# Growth per cycle from areal mass gain and metal-atom gain

## Result

A film grown by atomic layer deposition has mass density $\rho$ and a formula unit of molar mass $M$ that contains $z$ metal atoms. If each cycle adds a mass $m$ and a number $c$ of metal atoms per unit area, the growth per cycle (GPC), written $g$, is

$$g=\frac{m}{\rho}=\frac{cM}{z\rho N_A},\qquad m=\frac{cM}{zN_A}, \tag{1}$$

where $N_A$ is the Avogadro constant. If empty voids take up a fraction $\varphi$ of the film and a formula unit occupies a volume $v$ in the solid between them, then

$$\rho=\frac{(1-\varphi)M}{N_A v},\qquad g=\frac{c\,v}{z\,(1-\varphi)}. \tag{2}$$

The premises are these:

- The substrate is flat, and amounts are counted per unit projected area.
- The gains $m$ and $c$ are net gains over a complete cycle.
- Growth is steady: the surface zone has the same structure after each cycle, and buried material does not change.
- The interior of the film has uniform composition and density. The density refers to the geometric volume, voids included.

The formula unit describes the mean composition, impurities included, so $z$ need not be an integer.

## Proof

Divide the film into a zone next to the substrate, a uniform interior and a surface zone. In steady growth the first and last have the same contents before and after a cycle. The net effect of the cycle is therefore to thicken the interior by $g$.

The added slab has mass $\rho g$ per unit area, so $m=\rho g$. It contains $\rho gN_A/M$ formula units per unit area, so $c=z\rho gN_A/M$. Solving each relation for $g$ and equating the two expressions gives Eq. (1).

A unit volume of film contains $(1-\varphi)/v$ formula units, each of mass $M/N_A$. This gives the density in Eq. (2). Inserting it in Eq. (1) cancels $M$ and gives the second part of Eq. (2). Its logarithmic differential is

$$\frac{dg}{g}=\frac{dc}{c}+\frac{dv}{v}-\frac{dz}{z}+\frac{d\varphi}{1-\varphi}. \tag{3}$$

## A model TiN film

The net reaction of the TiCl₄ and ammonia pulses is taken to be

$$6\,\mathrm{TiCl_4}+8\,\mathrm{NH_3}\rightarrow 6\,\mathrm{TiN}+24\,\mathrm{HCl}+\mathrm{N_2},$$

with HCl and N₂ leaving as gases. Thus $z=1$ and $M=M_{\mathrm{Ti}}+M_{\mathrm N}$. The atomic masses are 47.867 amu for Ti, 14.007 amu for N, 15.999 amu for O and 35.45 amu for Cl, which gives $M$ = 61.87 g/mol.

The void-free bulk solid has an assumed density $\rho_s$ = 5.2 g/cm³, and the film has an assumed void fraction $\varphi$ = 0.10. Hence $v=M/(N_A\rho_s)$ = 0.0198 nm³, and the film density is $\rho=(1-\varphi)\rho_s$ = 4.68 g/cm³.

The TiCl₄ pulse is assumed to fill $c_s$ sites per unit area irreversibly, one Ti atom per site, at a rate proportional to the pressure and to the number still empty. The ammonia pulse restores all sites. With $x$ the TiCl₄ exposure (pressure times time) in units of the exposure that leaves a fraction $1/e$ empty, $dc/dx=c_s-c$ and $c(0)=0$. The solution is

$$c=c_s\,(1-e^{-x}). \tag{4}$$

The assumed values $c_s$ = 1.2 nm⁻² and $x$ = 3 give $c$ = 1.14 nm⁻². Equation (1) then gives $m$ = 11.7 ng/cm² and $g$ = 0.0250 nm per cycle. These values and those below belong to the model.

## Question

How do $m$, $\rho$ and $g$ respond to each of the following changes, made one at a time? The gain $c$ stays fixed except in (b), and $\varphi$ stays fixed except in (a).

- **(a)** The void fraction rises to 0.20.
- **(b)** The TiCl₄ exposure is halved, or doubled.
- **(c)** Chlorine is retained, giving $\mathrm{TiNCl}_y$ with $y$ = 0.05. Each Cl atom adds an assumed volume $v_{\mathrm{Cl}}$ = 0.025 nm³ to the solid.
- **(d)** Oxygen replaces nitrogen, giving $\mathrm{TiN}_{1-w}\mathrm{O}_w$ with $w$ = 0.20. The volume $v$ is assumed unchanged.
- **(e)** Titanium sites are left vacant, giving $\mathrm{Ti}_{1-u}\mathrm N$ with $u$ = 0.05. The volume $v$ is assumed unchanged.

## Prediction by reasoning

**(a)** The same atoms are spread through more volume. The mass gain stays the same, the density falls and the GPC rises. Equation (3) estimates the rise as $\Delta\varphi/(1-\varphi)$ = 11.1 %.

**(b)** The amount of material changes while its nature does not, so $m$ and $g$ follow $c$ at constant density. The reference pulse leaves 5.0 % of the sites empty, and doubling it gains about that much. Half the exposure leaves 22.3 % empty, so the loss is roughly the difference, 17 %.

**(c)** Each Ti atom brings more mass and more volume, so both $m$ and $g$ rise. Per formula unit, chlorine adds 2.9 % to the mass and 6.3 % to the volume. The volume grows more, so the density falls.

**(d)** Heavier atoms occupy the same volume. The mass gain and the density rise in the same proportion, and the GPC does not move.

**(e)** The same number of Ti atoms now builds more formula units, so $g$ rises by about the fraction $u$. The mass gain rises less, because the extra mass is nitrogen alone. The density therefore falls.

## Calculation

A prime marks the changed film. Each ratio follows from Eqs. (1) and (2), with Eq. (4) supplying $c$ in (b).

**(a)** With $c$, $M$, $z$ and $v$ fixed,

$$\frac{m'}{m}=1,\qquad \frac{g'}{g}=\frac{\rho}{\rho'}=\frac{1-\varphi}{1-\varphi'}.$$

The rise is 12.5 %. It exceeds the first-order estimate.

**(b)** Multiplying the exposure by $k$ gives

$$\frac{g'}{g}=\frac{m'}{m}=\frac{1-e^{-kx}}{1-e^{-x}}.$$

Factoring a difference of squares reduces this to $1/(1+e^{-x/2})$ for $k=1/2$ and to $1+e^{-x}$ for $k=2$. The loss is 18.2 % and the gain is 5.0 %. As $k\to\infty$ the relative gain rises to the limit $1/(e^x-1)$ = 5.2 %.

**(c)** Here $M'=M+yM_{\mathrm{Cl}}$ and $v'=v+yv_{\mathrm{Cl}}$, so

$$\frac{m'}{m}=1+\frac{yM_{\mathrm{Cl}}}{M},\qquad \frac{g'}{g}=1+\frac{yv_{\mathrm{Cl}}}{v},\qquad \frac{\rho'}{\rho}=\frac{m'/m}{g'/g}.$$

The density response changes sign at $v_{\mathrm{Cl}}=vM_{\mathrm{Cl}}/M$ = 0.0113 nm³. The assumed volume lies above this threshold, where chlorine lowers the density.

**(d)** Here $M'=M+w(M_{\mathrm O}-M_{\mathrm N})$, so

$$\frac{m'}{m}=\frac{\rho'}{\rho}=1+\frac{w(M_{\mathrm O}-M_{\mathrm N})}{M},\qquad \frac{g'}{g}=1.$$

**(e)** Here $z'=1-u$ and $M'=M-uM_{\mathrm{Ti}}$, so

$$\frac{m'}{m}=1+\frac{uM_{\mathrm N}}{(1-u)M},\qquad \frac{\rho'}{\rho}=1-\frac{uM_{\mathrm{Ti}}}{M},\qquad \frac{g'}{g}=\frac{1}{1-u}.$$

| Change | $m'/m$ | $\rho'/\rho$ | $g'/g$ | $g'$ (nm) |
|---|---|---|---|---|
| (a) More voids | 1 | 0.889 | 1.125 | 0.0282 |
| (b) Half exposure | 0.818 | 1 | 0.818 | 0.0205 |
| (b) Double exposure | 1.050 | 1 | 1.050 | 0.0263 |
| (c) Retained Cl | 1.029 | 0.967 | 1.063 | 0.0266 |
| (d) O for N | 1.006 | 1.006 | 1 | 0.0250 |
| (e) Ti vacancies | 1.012 | 0.961 | 1.053 | 0.0264 |

## Consequence for thickness inferred from mass

If a mass gain is converted to thickness with a fixed density $\rho_0$, the estimate $g_{\mathrm{est}}=m/\rho_0$ obeys

$$\frac{g_{\mathrm{est}}}{g}=\frac{\rho}{\rho_0}.$$

When $\rho_0$ is the density of the reference film, the density column of the table is thus the ratio of inferred to true GPC. The conversion misses the rise in (a) and reports a rise in (d) where there is none.

Using the bulk density $\rho_s$ for the reference film gives $g_{\mathrm{est}}=(1-\varphi)g$ = 0.0225 nm, too low by the fraction $\varphi$. To add $t$ = 10 nm in steady growth, this estimate calls for about 444 cycles where about 399 suffice. The thickness added is then $t/(1-\varphi)$ = 11.1 nm.

The GPC levels off as the TiCl₄ exposure $x$ fills the sites, but at a height that depends on the void fraction, as the curves for the reference film ($\varphi$ = 0.10) and for film (a) ($\varphi'$ = 0.20) show at fixed $c_s$ = 1.2 nm⁻² and $\rho_s$ = 5.2 g/cm³. The two films gain the same mass, so they share the single estimate $m/\rho_s$, the lowest curve. At every exposure it falls short of the true GPC by the film's void fraction, so saturating the pulse does not remove the error.

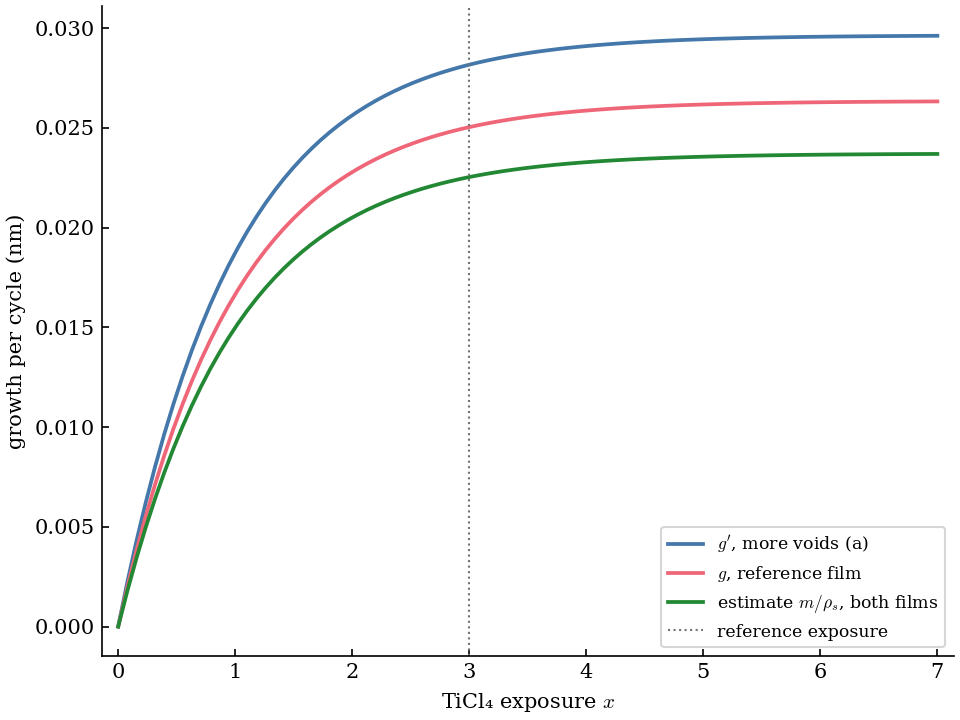

